# Widening of a hemispherical surface cavity under isotropic etching

I take a flat silicon surface with one hemispherical cavity of radius $a$ and etch it isotropically until the surrounding plane has receded by $h$. I want the cavity's depth, its rim radius and its depth-to-width ratio as functions of $h$. The result I will derive is

$$
\text{depth}=a,\qquad b(h)=\sqrt{a^2+2ah},\qquad q(h)=\frac{a}{2b}=\frac{1}{2\sqrt{1+2h/a}},
$$

where $b$ is the rim radius and $q$ is the depth divided by the full width $2b$.

## Premises and conventions

**Geometry.** The original plane is $z=0$, with $z$ pointing out of the solid. The cavity's centre is the origin, and $\rho$ is the distance from the vertical axis. The solid initially fills the points with $z<0$ and $\rho^2+z^2>a^2$. I let it extend without limit sideways and downwards, so that no other cavity, edge or back face takes part.

**Depth and width.** I measure depth from the receded plane, not from the original one. The width is the diameter of the rim, $2b$.

**Etching.** At any instant the removal speed normal to the surface is the same at every exposed point, whatever the orientation of the surface there. The speed may change with time. I therefore use the recession $h$ of the plane as the clock:

$$
h=\int_0^t v(t')\,dt' .
$$

Liquid fills all the space that the etch opens.

**Rule at edges.** The rim is a sharp edge and has no unique normal, so a normal speed alone does not say how it moves. I complete the premise as follows. Let $L_h$ be the closed region occupied by liquid after removal $h$. During a further removal $\delta$, the etch reaches every point whose distance from $L_h$ is at most $\delta$:

$$
L_{h+\delta}=\{\mathbf p:\ \operatorname{dist}(\mathbf p,L_h)\le\delta\}.
$$

On a smooth face a small step of this rule moves the surface by $\delta$ along its normal, as the speed premise demands.

## The removal can be done in one step

Before I use the rule for a large $h$, I check that its outcome does not depend on how the removal is divided. Consider two steps, $h_1$ and then $h_2$.

- Suppose $\mathbf p$ is reached in the two steps. Then there is a point $\mathbf m$ within $h_2$ of $\mathbf p$, and a point $\mathbf q$ of $L_0$ within $h_1$ of $\mathbf m$. By the triangle inequality, $|\mathbf p-\mathbf q|\le h_1+h_2$. So $\mathbf p$ is also reached in one step of $h_1+h_2$.
- Suppose $\mathbf p$ is reached in one step. Then some $\mathbf q$ in $L_0$ satisfies $|\mathbf p-\mathbf q|\le h_1+h_2$. On the straight segment from $\mathbf q$ to $\mathbf p$ I can choose a point $\mathbf m$ that is within $h_1$ of $\mathbf q$ and within $h_2$ of $\mathbf p$. So $\mathbf p$ is also reached in two steps.

The two outcomes coincide. Hence

$$
L_h=\{\mathbf p:\ \operatorname{dist}(\mathbf p,L_0)\le h\}.
$$

The straight-line distance is also the right one physically. If $\mathbf q$ is the point of $L_0$ nearest to a solid point $\mathbf p$, the segment between them contains no other point of $L_0$, since such a point would be nearer. The segment therefore runs through solid that the etch has to remove.

## Distance from the initial liquid

The initial liquid region is the union of a half-space and a ball:

$$
L_0=\{z\ge 0\}\cup\{\rho^2+z^2\le a^2\}.
$$

I may write the full ball instead of its lower half, because the upper half already belongs to the half-space. The distance to a union is the smaller of the two distances, so I need each one separately.

For a point with $z<0$, the nearest point of the half-space lies vertically above, and the distance is $-z$.

For the ball, let $\mathbf p$ have length $|\mathbf p|=\sqrt{\rho^2+z^2}>a$. Any $\mathbf q$ in the ball satisfies

$$
|\mathbf p-\mathbf q|\ \ge\ |\mathbf p|-|\mathbf q|\ \ge\ |\mathbf p|-a,
$$

and $\mathbf q=a\,\mathbf p/|\mathbf p|$ attains this bound. The distance is therefore $|\mathbf p|-a$. For an initially solid point,

$$
\operatorname{dist}(\mathbf p,L_0)=\min\left(-z,\ \sqrt{\rho^2+z^2}-a\right).
$$

A point is still solid after removal $h$ if this minimum exceeds $h$, which means that both entries exceed $h$:

$$
z<-h\qquad\text{and}\qquad \rho^2+z^2>(a+h)^2 .
$$

This determines the new surface. The plane has moved down to $z=-h$. The cavity wall is part of a sphere of radius

$$
R=a+h,
$$

whose centre is still at the origin. The centre lies on the original plane, and so it is now a height $h$ above the receded one.

The sharp rim adds no third, rounded face. Each point of the original rim belongs to both the half-space and the ball. Everything within $h$ of it is therefore already inside both enlarged regions.

## Profile, depth and rim

At a given $\rho<R$, the solid conditions place the top of the solid at

$$
z_{\text{top}}(\rho)=-\max\left(h,\ \sqrt{R^2-\rho^2}\right).
$$

The cavity is the part where the square root is the larger entry. Its local depth below the receded plane is

$$
D(\rho)=\sqrt{(a+h)^2-\rho^2}-h .
$$

This decreases as $\rho$ grows, so the deepest point is on the axis:

$$
D(0)=(a+h)-h=a .
$$

The depth is unchanged because the bottom of the cavity and the surrounding plane both descend by $h$.

The rim is where the local depth vanishes. Setting $D(b)=0$ gives

$$
(a+h)^2-b^2=h^2 .
$$

Expanding the square cancels $h^2$:

$$
b^2=a^2+2ah,\qquad b=\sqrt{a^2+2ah}.
$$

At $h=0$ this returns $b=a$, the original hemisphere.

## Check from the local speeds

I now verify the profile and the rim without using distances.

**Wall.** Write the spherical wall as $z=S(\rho,h)=-\sqrt{R^2-\rho^2}$. For a small additional removal $dh$ it drops vertically by $-(\partial S/\partial h)\,dh$. The displacement along the normal is this drop times the cosine of the slope angle, so the normal displacement per unit removal is

$$
\frac{-\partial S/\partial h}{\sqrt{1+(\partial S/\partial\rho)^2}} .
$$

The derivatives are

$$
\frac{\partial S}{\partial h}=-\frac{R}{\sqrt{R^2-\rho^2}},\qquad
\frac{\partial S}{\partial \rho}=\frac{\rho}{\sqrt{R^2-\rho^2}},
$$

and the second one gives

$$
\sqrt{1+\left(\frac{\partial S}{\partial\rho}\right)^2}=\frac{R}{\sqrt{R^2-\rho^2}} .
$$

The quotient is 1. The wall recedes along its normal as fast as the plane does.

**Rim.** The rim lies on both faces, so its velocity must have unit normal component on each. Let its displacement per unit removal be $(w_\rho,w_z)$. The normals pointing into the solid are

$$
\mathbf n_{\text{plane}}=(0,-1),\qquad \mathbf n_{\text{wall}}=\frac{(b,-h)}{a+h} .
$$

The plane requires $w_z=-1$. The wall requires

$$
\frac{b\,w_\rho+h}{a+h}=1,\qquad\text{so}\qquad w_\rho=\frac{db}{dh}=\frac{a}{b}.
$$

Separating variables and integrating from $b(0)=a$,

$$
\int_a^{b}b'\,db'=\int_0^h a\,dh'\quad\Longrightarrow\quad \frac{b^2-a^2}{2}=ah ,
$$

which is the same rim radius as before. The equation for $db/dh$ also gives the ratio of the rim's outward speed to the speed of the receding plane: it starts at 1 and then falls in inverse proportion to the rim radius.

## Depth-to-width ratio

With depth $a$ and width $2b$,

$$
q(h)=\frac{a}{2\sqrt{a^2+2ah}}=\frac{1}{2\sqrt{1+2h/a}} .
$$

The ratio starts at $1/2$ and decreases steadily. For $h\gg a$ the 1 under the root drops out:

$$
q(h)\ \to\ q_\infty(h)=\frac12\sqrt{\frac{a}{2h}}\ \propto\ h^{-1/2}.
$$

I can state how far this power law is from the full expression. Dividing one by the other,

$$
\frac{q_\infty}{q}=\sqrt{1+\frac{a}{2h}} .
$$

The power law therefore overestimates the ratio. Since $\sqrt{1+x}<1+x/2$ for $x>0$, its relative excess is less than $a/(4h)$.

How much must be removed before the power law can stand in for the full ratio? The plot shows $q$ and $q_\infty$ against $h/a$ on logarithmic axes, with the initial ratio $1/2$ as a horizontal line. The power law crosses that line at $h=a/2$, where the full ratio is clearly below both; by $h=10a$ the full curve has nearly joined the power law from below.

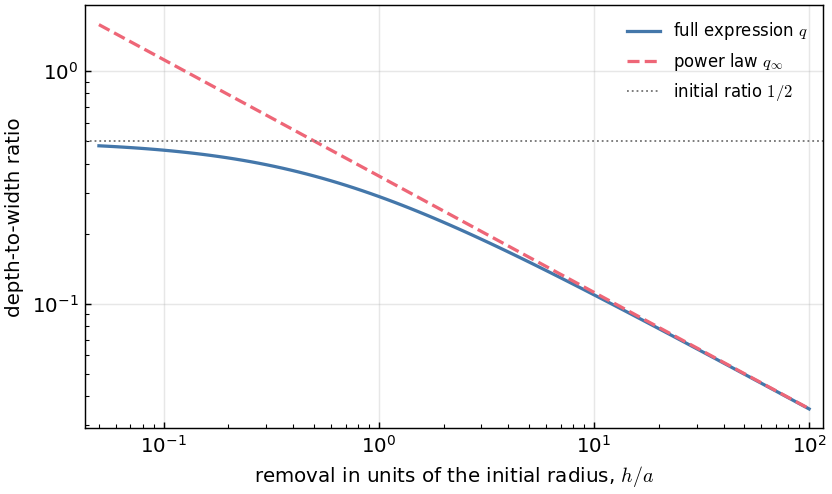

Solving $q(h)=q$ for the removal gives

$$
h=\frac a2\left(\frac{1}{4q^2}-1\right),\qquad 0<q\le\frac12 .
$$

Halving the initial ratio, to $q=1/4$, thus takes a removal of $3a/2$.

## Wall slope and limiting shape

The slope of the wall at the rim follows from the derivative of $S$ at $\rho=b$, where $\sqrt{R^2-b^2}=h$. With $\varphi$ the angle between wall and plane,

$$
\tan\varphi=\frac{b}{h},\qquad \cos\varphi=\frac{h}{a+h}.
$$

The wall is vertical at the rim when $h=0$ and becomes flatter as $h$ increases.

For the shape at large removal I rationalise the local depth:

$$
D(\rho)=\frac{R^2-\rho^2-h^2}{\sqrt{R^2-\rho^2}+h}=\frac{b^2-\rho^2}{\sqrt{R^2-\rho^2}+h}.
$$

I hold $u=\rho/b$ fixed and let $h/a\to\infty$. The numerator is $b^2(1-u^2)$, with $b^2/(2ah)\to1$. The denominator divided by $2h$ tends to 1. Hence

$$
D\to a(1-u^2).
$$

The cavity becomes a shallow paraboloid of unchanged depth.

## Cavity volume

The volume below the receded plane is

$$
V=\int_0^b 2\pi\rho\left(\sqrt{R^2-\rho^2}-h\right)d\rho
=\frac{2\pi}{3}\left(R^3-h^3\right)-\pi b^2h .
$$

The lower end of the root's integral contributes $R^3$. The upper end contributes $h^3$, because $\sqrt{R^2-b^2}=h$. Inserting $R^3-h^3=a^3+3a^2h+3ah^2$ and $b^2=a^2+2ah$,

$$
V=\frac{2\pi}{3}a^3+2\pi a^2h+2\pi ah^2-\pi a^2h-2\pi ah^2
=\frac{2\pi}{3}a^3+\pi a^2h .
$$

A balance of areas confirms the growth term. During $dh$ the cavity gains a layer over its wall, whose area is that of a spherical cap, $2\pi Ra$. It loses a disc of area $\pi b^2$ at the top, because the reference plane descends. The outward motion of the rim adds volume of second order in $dh$, since the depth is zero there. So

$$
\frac{dV}{dh}=2\pi(a+h)a-\pi(a^2+2ah)=\pi a^2 .
$$

Isotropic removal thus lowers the cavity's slope and its depth-to-width ratio, while its depth stays fixed and its volume grows. Relative to the original hemisphere,

$$
\frac{V}{V_0}=1+\frac{3h}{2a}.
$$

## Numerical illustration: a spin etcher

I apply the premises to a model silicon wafer in a spin etcher that removes $h=$ 50 µm from the front face. The cavity is a hemisphere of assumed initial radius $a=$ 5 µm. The etch is taken as isotropic and equally fast over the whole cavity and its surroundings, and the back face stays out of reach.

The removal in units of the initial radius is $h/a=$ 10. The rim radius becomes

$$
b=\sqrt{a^2+2ah},\qquad\text{which is } 22.9\ \text{µm}.
$$

| Quantity | Before etching | After etching |
|---|---|---|
| Depth (µm) | 5 | 5 |
| Width $2b$ (µm) | 10 | 45.8 |
| Depth-to-width ratio $q$ | 1/2 | 0.109 |
| Volume relative to the start | 1 | 16 |

The wall now meets the plane at an angle $\varphi$ of 24.6 degrees. The power law $q_\infty$ gives a ratio of 0.112, which is 2.47 percent above the full expression and within the bound $a/(4h)$, here 2.50 percent.

In this model the etch leaves a cavity as deep as the original one, with its width multiplied by 4.58 and its depth-to-width ratio divided by the same factor.